\section*{Rigid cleavage and ideal strength from the universal binding energy relation: the Si(111) shuffle plane}

\subsection*{Statement}

A crystal of diamond structure is cut along a (111) shuffle plane, the wide gap between neighbouring double layers. The two halves are moved apart along the plane normal by an opening $x\ge 0$, measured from equilibrium. They stay rigid: no atom relaxes within a half, and the lateral dimensions are fixed. The energy $E(x)$ per unit area of the cut is counted from the fully separated halves, and the traction $t=\mathrm{d}E/\mathrm{d}x$ is positive in tension. The surface energy $\gamma$ is half the work of rigid separation per unit area, so it belongs to unrelaxed surfaces.

Let the energy follow the universal binding energy relation
\begin{equation}
E(x)=-2\gamma\left(1+\frac{x}{l}\right)e^{-x/l}.
\label{eq:uber}
\end{equation}
Then the length $l$ and the ideal strength $\sigma_{\mathrm m}$, defined as the largest traction, are
\begin{equation}
l=\sqrt{\frac{2\gamma d}{M}},\qquad
\sigma_{\mathrm m}=\frac{2\gamma}{e\,l}=\frac{1}{e}\sqrt{\frac{2\gamma M}{d}},
\label{eq:result}
\end{equation}
and the largest traction occurs at $x=l$. Here $e$ is the base of natural logarithms and $M$ is the modulus for uniaxial strain along [111],
\begin{equation}
M=\frac{C_{11}+2C_{12}+4C_{44}}{3}.
\label{eq:modulus}
\end{equation}

The length $d$ needs care, because the (111) planes of the diamond structure are not equally spaced. Let $D$ be the repeat distance of the double layers and $f$ the share of a small homogeneous extension that is taken up by the shuffle gaps. Then
\begin{equation}
d=fD,\qquad 0<f\le 1.
\label{eq:d}
\end{equation}
If the double layers are rigid, $f=1$ and $d=D$.

The sinusoidal Orowan law with the same $\gamma$, $M$ and $d$ gives instead
\begin{equation}
\sigma_{\mathrm S}=\sqrt{\frac{\gamma M}{d}}=\frac{e}{\sqrt2}\,\sigma_{\mathrm m}.
\label{eq:orowan}
\end{equation}

The results rest on linear elasticity for small strain and on one further premise: the traction across a shuffle gap depends on the opening of that gap alone, in the homogeneously strained crystal as in the cleaved one.

\subsection*{Proof}

\paragraph{Peak of the traction.} Differentiation of \eqref{eq:uber} gives
\begin{equation}
t(x)=\frac{2\gamma x}{l^2}\,e^{-x/l},\qquad
\frac{\mathrm{d}t}{\mathrm{d}x}=\frac{2\gamma}{l^2}\left(1-\frac{x}{l}\right)e^{-x/l}.
\label{eq:traction}
\end{equation}
The derivative is positive for $x<l$ and negative for $x>l$. The traction therefore has its maximum at $x=l$, with the value $2\gamma/(e\,l)$. Its integral from $0$ to infinity is $E(\infty)-E(0)=2\gamma$, as the definition of $\gamma$ requires.

\paragraph{The length $l$.} In a small homogeneous strain $\varepsilon$ along the normal, the traction is $M\varepsilon$. Each repeat distance lengthens by $D\varepsilon$, of which the shuffle gap takes $x=fD\varepsilon=d\varepsilon$. Hence $t=(M/d)\,x$. By \eqref{eq:traction}, the initial slope of the traction is $2\gamma/l^2$. Equating the two slopes gives
\begin{equation}
\frac{2\gamma}{l^2}=\frac{M}{d},
\label{eq:slope}
\end{equation}
which is the first part of \eqref{eq:result}. Its insertion into $2\gamma/(e\,l)$ gives the second part.

\paragraph{The modulus.} A uniaxial strain $\varepsilon$ along [111] has the tensor components $\varepsilon_{ij}=\varepsilon/3$ in the cubic axes. The three normal strains are $\varepsilon/3$ and the three engineering shear strains are $2\varepsilon/3$. The elastic energy density of a cubic crystal is then
\begin{equation}
u=\frac{\varepsilon^2}{9}\left(\frac{3C_{11}}{2}+3C_{12}+6C_{44}\right)
=\frac{1}{2}\,\frac{C_{11}+2C_{12}+4C_{44}}{3}\,\varepsilon^2 ,
\end{equation}
and comparison with $u=M\varepsilon^2/2$ gives \eqref{eq:modulus}.

\paragraph{The sinusoidal law.} Let $t=\sigma_{\mathrm S}\sin(\pi x/b)$ for $0\le x\le b$ and $t=0$ beyond. The work of separation requires $2b\sigma_{\mathrm S}/\pi=2\gamma$, and the initial slope requires $\pi\sigma_{\mathrm S}/b=M/d$. The product of these two conditions is $2\sigma_{\mathrm S}^2=2\gamma M/d$, which proves \eqref{eq:orowan}. The range is $b=\pi\sqrt{\gamma d/M}=\pi l/\sqrt2$, so the peak lies at $x=b/2=\pi l/(2\sqrt2)$.

\subsection*{Reference case}

The compiled stiffnesses of silicon are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018). Equation \eqref{eq:modulus} gives $M=204$ GPa. The model is completed by an assumed surface energy $\gamma=1.5$ J/m$^2$, an assumed repeat distance $D=0.31$ nm and assumed rigid double layers, so that $d=D$. Then
\begin{equation}
l=0.0675\ \mathrm{nm},\qquad \sigma_{\mathrm m}=16.3\ \mathrm{GPa}.
\end{equation}
These two values belong to the model, since they depend on the assumed parameters. When the traction peaks, the fraction $1-2/e$ of the work of separation has been done, or 26.4\,\%.

\subsection*{Question of response}

Starting from the reference case, one condition is changed at a time. Does the ideal strength rise or fall, does the peak move to a larger or a smaller opening, and by how much?

\begin{itemize}
\item[(a)] The surface energy is lowered by 20\,\%, with $M$ and $d$ fixed.
\item[(b)] The stiffness $C_{44}$ is raised by 10\,\%, with $C_{11}$, $C_{12}$, $\gamma$ and $d$ fixed.
\item[(c)] The double layers are no longer rigid. A small homogeneous strain now stretches the wide and the narrow gaps in proportion to their widths, with $M$, $D$ and $\gamma$ fixed.
\item[(d)] Every energy of the bonding model is lowered by 20\,\%, with all lengths fixed.
\item[(e)] The binding energy relation is replaced by the sinusoidal law, with $\gamma$, $M$ and $d$ fixed.
\end{itemize}

\subsection*{Answer by reasoning}

The curve of traction against opening has a fixed shape in (a) to (d). Two quantities set its scale: the area beneath it, $2\gamma$, and its initial slope, $M/d$. The area varies as height times width, and the slope as height divided by width. The height therefore varies as the square root of area times slope, and the width as the square root of area divided by slope.

\paragraph{(a)} The area shrinks and the slope stays. Height and width must fall by the same factor: the crystal is weaker, and its peak comes at a smaller opening.

\paragraph{(b)} A larger $C_{44}$ raises $M$ and hence the slope, while the area stays. The curve becomes higher and narrower, so the strength rises and the peak moves inward. The change is weakened twice: $C_{44}$ supplies a part of $M$, and the strength follows the square root of $M$.

\paragraph{(c)} The narrow gaps now share the extension. The same traction opens a shuffle gap by less than before, so this gap is stiffer than in the reference case. As in (b), the strength rises and the peak moves inward.

\paragraph{(d)} Area and slope fall by the same factor. Their quotient, and with it the width, is unchanged. The strength falls by the full factor, which is a larger loss than in (a).

\paragraph{(e)} Here the shape changes. Compare the two laws at equal height $t_0$ and equal initial slope $k$, with areas in units of $t_0^2/k$. The whole sine curve encloses the area 2. The part of the exponential curve beyond its peak alone encloses $2e$, which is more. To enclose equal areas at equal slope, the sine curve must therefore be the higher one, and the predicted strength rises.

\subsection*{Answer by calculation}

Let $\gamma$, $M$ and $d$ be multiplied by $g$, $m$ and $q$. Equation \eqref{eq:result} gives
\begin{equation}
\frac{\sigma_{\mathrm m}'}{\sigma_{\mathrm m}}=\sqrt{\frac{g\,m}{q}},\qquad
\frac{l'}{l}=\sqrt{\frac{g\,q}{m}}.
\label{eq:response}
\end{equation}

\paragraph{(a)} With $g=0.80$ and $m=q=1$, both ratios are $\sqrt g=0.894$. The strength falls by 10.6\,\%. The first-order estimate, half the relative change of $\gamma$, is 10.0\,\% and falls short of this loss.

\paragraph{(b)} The part of $M$ due to $C_{44}$ is $4C_{44}/(3M)$, or 52.0\,\%. The modulus therefore rises by 5.20\,\%, and $m=1.052$. The strength rises by 2.57\,\%, and the peak opening falls by 2.50\,\%.

\paragraph{(c)} Let $a$ be the cubic lattice parameter. Along [111] the planes of one face-centred cubic sublattice repeat at $D=a/\sqrt3$. The other sublattice is displaced by $(a/4)(1,1,1)$, whose length $\sqrt3\,a/4$ is the width of the shuffle gap. The share of this gap is
\begin{equation}
f=\frac{\sqrt3\,a/4}{a/\sqrt3}=\frac34 .
\end{equation}
Hence $q=3/4$. The strength is multiplied by $2/\sqrt3$ and the peak opening by $\sqrt3/2$. The compliances per unit area of the two gaps, $3D/(4M)$ and $D/(4M)$, add up to $D/M$, so the modulus of the crystal is indeed unchanged.

\paragraph{(d)} Surface energy is an energy per area and $M$ an energy per volume, so $g=m=0.80$ at fixed lengths. The strength is multiplied by $g$ and falls by 20\,\%, while $l'=l$.

\paragraph{(e)} By \eqref{eq:orowan} the strength is multiplied by $e/\sqrt2=1.92$. The peak opening is multiplied by $\pi/(2\sqrt2)=1.11$, so the peak moves outward.

The opening $x$ is varied in the figure, which shows the traction $t$ for the reference case, with $\gamma=1.5$ J/m$^2$, $M=204$ GPa and $d=0.31$ nm, and for cases (a), (c), (d) and (e), each with only its stated change. Curves (a) and (e) leave the origin with the slope of the reference curve, whereas curve (d) starts less steeply and peaks at the reference opening. The sinusoidal curve is by far the highest and ends at a finite opening, while the others have long tails.

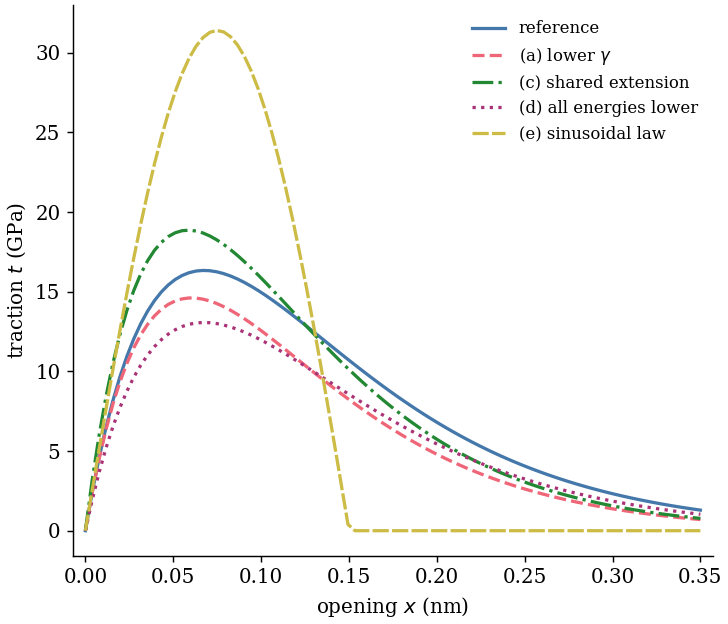

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & Strength ratio & Opening ratio & Strength (GPa) & Peak opening (nm)\\
\hline
Reference & 1 & 1 & 16.3 & 0.0675\\
(a) lower $\gamma$ & 0.894 & 0.894 & 14.6 & 0.0604\\
(b) higher $C_{44}$ & 1.03 & 0.975 & 16.8 & 0.0659\\
(c) shared extension & 1.15 & 0.866 & 18.9 & 0.0585\\
(d) all energies lower & 0.800 & 1 & 13.1 & 0.0675\\
(e) sinusoidal law & 1.92 & 1.11 & 31.4 & 0.0750\\
\hline
\end{tabular}
\end{center}

\paragraph{Compensation.} Equation \eqref{eq:response} also shows how the loss in (a) can be cancelled at fixed $d$. The strength returns to its reference value if $g\,m=1$, which requires $M$ to rise by 25.0\,\%. The peak opening does not return: its ratio becomes $\sqrt{g/m}=g=0.80$. The restored strength is reached at a smaller opening, because the same height now encloses a smaller area.